\paragraph{1. What the symbols mean.}
A liquid of number density $\rho$ at temperature $T$ consists of axially symmetric molecules. An isolated molecule has a permanent dipole moment of magnitude $\mu$ along the unit vector $\mathbf u$ of its axis. Units are SI, $\beta=1/(k_BT)$, and $\varepsilon_0$ is the permittivity of vacuum. The static relative permittivity of the liquid is $\varepsilon$, and $\varepsilon_\infty$ is its relative permittivity with all positions and orientations frozen. The dipolar strength is the pure number
\begin{equation}
y=\frac{\rho\mu^2}{9\varepsilon_0k_BT}.
\label{eq:y}
\end{equation}

\paragraph{2. What is assumed.}
Five premises fix the range of validity.
\begin{enumerate}
\item[(P1)] Positions and orientations obey classical equilibrium statistics. In zero field the liquid is homogeneous, isotropic and unpolarised.
\item[(P2)] The field is static, and the response is kept to first order. The macroscopic polarisation is $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$, where $\mathbf E$ is the Maxwell field, the mean field in the material.
\item[(P3)] A molecule is a dielectric sphere of permittivity $\varepsilon_\infty$ with a point dipole $m\mathbf u$ at its centre. In the liquid these bodies are merged into a uniform background of permittivity $\varepsilon_\infty$, independent of the configuration. Rigid dipoles are the case $\varepsilon_\infty=1$.
\item[(P4)] Molecules with centres inside a sphere of radius $R$ and volume $V$ are treated explicitly, and the liquid outside is replaced by a continuum of permittivity $\varepsilon$. For $R\to\infty$ this replacement is taken to leave the mean and the mean square of the sphere's dipole moment, each per unit volume, equal to those of the same region in the unbounded liquid.
\item[(P5)] The correlation function $h^{110}(r)$ of the unbounded liquid, defined in Eq.~\eqref{eq:h110}, has a finite integral $\int_0^\infty|h^{110}|\,r^2\,dr$.
\end{enumerate}

\paragraph{3. Why $m$ differs from $\mu$.}
The central dipole polarises the body of its own molecule, and $\mu$ is the moment of both together. Put one molecule of radius $a$ in vacuum and measure the polar angle $\theta$ from $\mathbf u$. The solutions of Laplace's equation with the required dipole singularity are
\begin{equation}
\phi_{\rm in}=\frac{\cos\theta}{4\pi\varepsilon_0}\left(\frac{m}{\varepsilon_\infty r^2}-\frac{Ar}{a^3}\right),
\qquad
\phi_{\rm out}=\frac{\mu\cos\theta}{4\pi\varepsilon_0r^2},
\end{equation}
with a constant $A$. Continuity of the potential at $r=a$ gives $m/\varepsilon_\infty-A=\mu$. Continuity of the normal displacement gives $2m+\varepsilon_\infty A=2\mu$. Eliminating $A$ leaves $3m=(\varepsilon_\infty+2)\mu$, or
\begin{equation}
m=\frac{\varepsilon_\infty+2}{3}\,\mu .
\label{eq:m}
\end{equation}
The radius $a$ has dropped out, and $m=\mu$ for rigid dipoles.

\paragraph{4. Which field acts on the dipoles.}
Let the field far from the large sphere be $E$, along $z$, and now measure $\theta$ from $z$. Remove the point dipoles from the sphere but keep the background. The potential is $-Gr\cos\theta$ inside and $(-Er+B/r^2)\cos\theta$ outside. The same two boundary conditions, applied at $r=R$, read
\begin{equation}
G=E-\frac{B}{R^3},
\qquad
\varepsilon_\infty G=\varepsilon\left(E+\frac{2B}{R^3}\right).
\end{equation}
Inserting $B/R^3=E-G$ in the second gives $\varepsilon_\infty G=\varepsilon(3E-2G)$. The field inside, called the cavity field, is therefore uniform and equal to
\begin{equation}
G=\frac{3\varepsilon}{2\varepsilon+\varepsilon_\infty}\,E .
\label{eq:G}
\end{equation}

\paragraph{5. Where the reaction field went.}
Restore the dipoles in a configuration $X$, which specifies their number, positions and orientations. Electrostatics is linear, so the potential is the sum of the one just found and the one that the dipoles produce at $E=0$. The second part includes the reaction field, the field of the polarisation that the dipoles induce outside the sphere. The energy belonging to this part depends on $X$ but not on $E$, and together with the short-range interactions it makes up $U_0(X)$. In the first part, dipole $i$ has the energy $-mGu_{iz}$. Hence
\begin{equation}
U(X)=U_0(X)-GM_z+C(E),
\qquad
\mathbf M=m\sum_i\mathbf u_i .
\label{eq:U}
\end{equation}
The term $C(E)$ is the energy of the dielectrics without the dipoles. It is independent of $X$ by (P3) and cancels from averages. The field conjugate to $M_z$ is thus $G$. The reaction field is already contained in $U_0$, and adding it to $G$ would count it twice.

\paragraph{6. Why a zero-field fluctuation gives the response.}
Write $\langle\cdots\rangle_0$ for the grand canonical average with energy $U_0$. By Eq.~\eqref{eq:U} the mean moment in the field is
\begin{equation}
\langle M_z\rangle=\frac{\langle M_ze^{\beta GM_z}\rangle_0}{\langle e^{\beta GM_z}\rangle_0}
=\langle M_z\rangle_0+\beta G\left(\langle M_z^2\rangle_0-\langle M_z\rangle_0^2\right)+O(G^2).
\end{equation}
The liquid is isotropic and the region is a sphere, so $\langle M_z\rangle_0=0$ and the three Cartesian components have equal mean squares. To first order,
\begin{equation}
\langle M_z\rangle=\frac{\beta G}{3}\,\langle M^2\rangle_0 .
\label{eq:resp}
\end{equation}

\paragraph{7. What embedding in its own medium achieves.}
The filled sphere and its surroundings are the same material, so the Maxwell field is $E$ inside as well as outside. Of the total polarisation $\varepsilon_0(\varepsilon-1)E$, the background supplies $\varepsilon_0(\varepsilon_\infty-1)E$. The point dipoles supply the rest:
\begin{equation}
P_d=\frac{\langle M_z\rangle}{V}=\varepsilon_0(\varepsilon-\varepsilon_\infty)E .
\label{eq:Pd}
\end{equation}
This agrees with Eq.~\eqref{eq:G}, as follows. A uniform $P_d$ puts the charge density $P_d\cos\theta$ on the surface. Its potential is $-E_dr\cos\theta$ inside and $-E_dR^3\cos\theta/r^2$ outside, and the jump of the normal displacement requires $-\varepsilon_0(2\varepsilon+\varepsilon_\infty)E_d=P_d$. The mean field inside is then
\begin{equation}
G+E_d=\frac{3\varepsilon-(\varepsilon-\varepsilon_\infty)}{2\varepsilon+\varepsilon_\infty}\,E=E .
\end{equation}
Now insert Eqs.~\eqref{eq:G} and \eqref{eq:resp} in Eq.~\eqref{eq:Pd} and cancel $E$. The result is the fluctuation formula
\begin{equation}
\frac{(\varepsilon-\varepsilon_\infty)(2\varepsilon+\varepsilon_\infty)}{\varepsilon}
=\frac{\langle M^2\rangle_0}{\varepsilon_0Vk_BT},
\label{eq:fluct}
\end{equation}
in which the limit $R\to\infty$ of (P4) is understood.

\paragraph{8. Where the factor $1/3$ of the pair integral comes from.}
Let $\rho^2g(12)$ be the density of ordered pairs of distinct molecules in the unbounded liquid, with each orientation integrated as $d\Omega/4\pi$, and let $h(12)=g(12)-1$. Write $\langle\cdots\rangle_u$ for the unweighted average over both orientations, and put $c=\mathbf u_1\cdot\mathbf u_2$. The average of a product of components $u_ju_k$ of one unit vector is $\delta_{jk}/3$, so $\langle c\rangle_u=0$ and $\langle c^2\rangle_u=1/3$. Our convention is that $h^{110}$ is the coefficient of $c$, with no further normalisation, in the expansion of $h$ in orthogonal angular functions:
\begin{equation}
h^{110}(r)=\frac{\langle h(12)\,c\rangle_u}{\langle c^2\rangle_u}=3\,\langle h(12)\,c\rangle_u .
\label{eq:h110}
\end{equation}
By isotropy it depends on the separation through its length $r=|\mathbf r_1-\mathbf r_2|$ alone.

In $M^2=m^2\sum_{i,j}\mathbf u_i\cdot\mathbf u_j$, the terms with $i=j$ count the molecules, whose mean number is $\rho V$. The terms with $i\ne j$ are averaged with $g=1+h$, and the $1$ drops out because $\langle c\rangle_u=0$. Thus
\begin{equation}
\langle M^2\rangle_0=m^2\left[\rho V+\frac{\rho^2}{3}\int_Vd^3r_1\int_Vd^3r_2\;h^{110}(r)\right].
\label{eq:M2}
\end{equation}

\paragraph{9. Why the integral may run to infinity.}
At fixed separation, both molecules lie in the sphere when $\mathbf r_1$ lies in the overlap of two spheres of radius $R$ whose centres are a distance $r$ apart. The overlap consists of two equal caps, and its volume divided by $V$ is
\begin{equation}
w(r)=\frac{2}{V}\int_{r/2}^{R}\pi(R^2-z^2)\,dz=1-\frac{3r}{4R}+\frac{r^3}{16R^3}
\end{equation}
for $r\le2R$, and zero beyond. Equation~\eqref{eq:M2} becomes
\begin{equation}
\frac{\langle M^2\rangle_0}{\rho Vm^2}=1+\frac{4\pi\rho}{3}\int_0^{2R}w(r)\,h^{110}(r)\,r^2\,dr .
\end{equation}
Here $0\le w\le1$, and $w\to1$ at each fixed $r$ as $R\to\infty$. With (P5), the dominated convergence theorem gives the limit, which defines the Kirkwood factor:
\begin{equation}
g_K=\lim_{R\to\infty}\frac{\langle M^2\rangle_0}{\rho Vm^2}
=1+\frac{4\pi\rho}{3}\int_0^\infty h^{110}(r)\,r^2\,dr .
\label{eq:gK}
\end{equation}
As the limit of a mean square, $g_K$ cannot be negative. The difference $g_K-1$ is the mean sum of the cosines between a chosen dipole and all the others, so $g_K<1$ means net antiparallel alignment.

\paragraph{10. Why a dipolar tail does not conflict with (P5).}
The interaction of two point dipoles is proportional to $-\Phi^{112}/r^3$, where $\Phi^{112}=3(\mathbf u_1\cdot\mathbf n)(\mathbf u_2\cdot\mathbf n)-c$ and $\mathbf n$ is the unit vector along their separation. The component averages of comment 8 give $\langle c\,(\mathbf u_1\cdot\mathbf n)(\mathbf u_2\cdot\mathbf n)\rangle_u=1/9$, and therefore
\begin{equation}
\langle c\,\Phi^{112}\rangle_u=3\cdot\frac19-\frac13=0 .
\end{equation}
A term in $h$ with this angular form contributes nothing to $h^{110}$ at any distance, even if it decays as slowly as $r^{-3}$.

\paragraph{11. The two equations.}
Put $\langle M^2\rangle_0/V=\rho m^2g_K$ in Eq.~\eqref{eq:fluct}. By Eqs.~\eqref{eq:y} and \eqref{eq:m} its right side becomes $(\varepsilon_\infty+2)^2yg_K$. This is the Kirkwood--Fr\"ohlich equation,
\begin{equation}
\boxed{\;\frac{(\varepsilon-\varepsilon_\infty)(2\varepsilon+\varepsilon_\infty)}{\varepsilon\,(\varepsilon_\infty+2)^2}=y\,g_K\;}
\label{eq:KF}
\end{equation}
in which $y$ contains the moment $\mu$ of the isolated molecule. For rigid dipoles, $\varepsilon_\infty=1$, it reduces to Kirkwood's equation,
\begin{equation}
\frac{(\varepsilon-1)(2\varepsilon+1)}{9\varepsilon}=y\,g_K .
\label{eq:K}
\end{equation}
With $S=(\varepsilon_\infty+2)^2yg_K$, Eq.~\eqref{eq:KF} is the quadratic $2\varepsilon^2-(\varepsilon_\infty+S)\varepsilon-\varepsilon_\infty^2=0$. The product of its roots is negative, so one root is positive:
\begin{equation}
\varepsilon=\frac14\left[\varepsilon_\infty+S+\sqrt{(\varepsilon_\infty+S)^2+8\varepsilon_\infty^2}\right].
\label{eq:root}
\end{equation}
It equals $\varepsilon_\infty$ at $S=0$ and increases with $S$. At fixed $y$ and $\varepsilon_\infty$, a factor $g_K<1$ therefore lowers $\varepsilon$ below its value for $g_K=1$.

\paragraph{12. Why the surroundings must be specified.}
Surround the same sphere by a different permittivity $\varepsilon'$, and assume that for $R\to\infty$ the filled sphere responds as a continuum of permittivity $\varepsilon$. The boundary problem of comment 4 gives the cavity field $3\varepsilon'E/(2\varepsilon'+\varepsilon_\infty)$ and, for the filled sphere, the interior Maxwell field $3\varepsilon'E/(2\varepsilon'+\varepsilon)$. Using these in Eqs.~\eqref{eq:resp} and \eqref{eq:Pd}, respectively, gives
\begin{equation}
\frac{\langle M^2\rangle_0'}{\varepsilon_0Vk_BT}
=\frac{3(\varepsilon-\varepsilon_\infty)(2\varepsilon'+\varepsilon_\infty)}{2\varepsilon'+\varepsilon}.
\end{equation}
For rigid dipoles in vacuum, $\varepsilon'=\varepsilon_\infty=1$, this is the value in Eq.~\eqref{eq:fluct} multiplied by $9\varepsilon/[(\varepsilon+2)(2\varepsilon+1)]$. The denominator exceeds the numerator by $2(\varepsilon-1)^2$. For $\varepsilon>1$ the mean square moment of a whole isolated drop thus does not give $g_K$ in this limit. In Eq.~\eqref{eq:gK} the liquid is made unbounded first, and $R$ grows afterwards.

\paragraph{13. An illustration: a model of acetonitrile with antiparallel pairs.}
Assume that a fraction $x$ of the molecules have one partner each. The partner is distributed uniformly over a shell $r_a<r<r_b$ of volume $v=4\pi(r_b^3-r_a^3)/3$, and the pair has the orientational energy $Jc$ with $J>0$. Assume also that the rest of $g(12)$ has no projection on $c$. For two unweighted axes $c$ is uniform on $[-1,1]$, so with $\kappa=\beta J$ the normalised Boltzmann weight and the mean cosine are
\begin{equation}
f(c)=\frac{\kappa\,e^{-\kappa c}}{\sinh\kappa},
\qquad
\frac12\int_{-1}^{1}c\,f(c)\,dc=-\frac{d}{d\kappa}\ln\frac{\sinh\kappa}{\kappa}=-L(\kappa),
\end{equation}
where $L(\kappa)=\coth\kappa-1/\kappa$ is the Langevin function. Within the shell the partners add $xf(c)/(\rho v)$ to $g(12)$, which amounts to $x$ partners per molecule. Equations~\eqref{eq:h110} and \eqref{eq:gK} give
\begin{equation}
h^{110}=-\frac{3xL(\kappa)}{\rho v}\quad(r_a<r<r_b),
\qquad
g_K=1-xL(\kappa),
\end{equation}
with $h^{110}=0$ elsewhere. Since $0<L<1$ for $\kappa>0$, any pairing of this kind gives $1-x<g_K<1$, independently of the shell radii.

Take $T=300$~K and the assumed parameters $\rho=11$~nm$^{-3}$, $\mu=4$~debye, $\varepsilon_\infty=1.8$, $x=0.4$, $J=50$~meV, $r_a=0.35$~nm and $r_b=0.45$~nm. The results belong to this model and are not properties of real acetonitrile.

The embedded moment is $m=5.07$~debye, and the dipolar strength is $y=5.93$. The pairing has $\kappa=1.93$ and $L(\kappa)=0.526$, so that $h^{110}=-0.284$ in the shell. Then $S=67.7$, and Eq.~\eqref{eq:root} completes the calculation:
\begin{equation}
g_K=0.790,
\qquad
\varepsilon=34.8.
\end{equation}
Without pairing, $g_K=1$, the same formula gives $\varepsilon=43.8$, so the antiparallel pairs lower the permittivity of the model by 21\,\%. With the pairing kept but the induced polarisation removed, Eq.~\eqref{eq:K} gives $\varepsilon=21.6$ at the same $y$ and $g_K$.

The permittivity falls markedly below its unpaired value once $J$ is comparable to $k_BT=25.9$~meV, and it levels off for $J\gg k_BT$, where $g_K\to1-x$. The figure shows $\varepsilon$ from Eq.~\eqref{eq:root} against $J$ on a logarithmic axis for four paired fractions $x$, at fixed $T=300$~K, $y=5.93$ and $\varepsilon_\infty=1.8$. Only when every molecule has a partner, $x=1$, does strong pairing cancel the dipolar contribution entirely, so that $\varepsilon$ tends to $\varepsilon_\infty$.

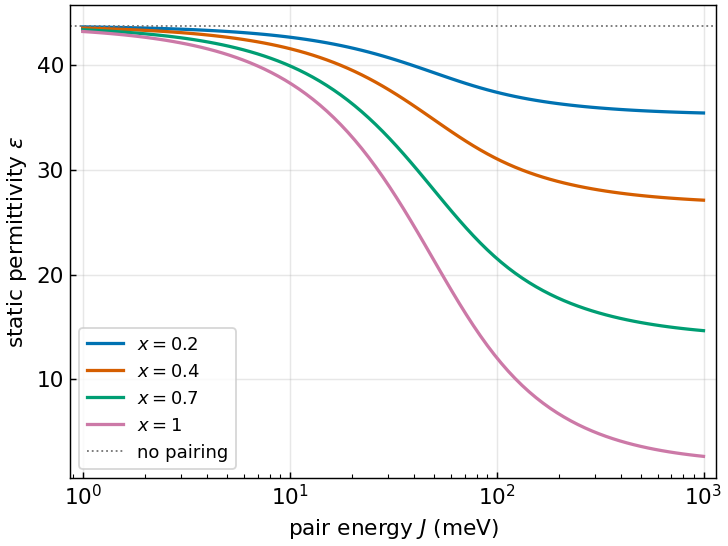

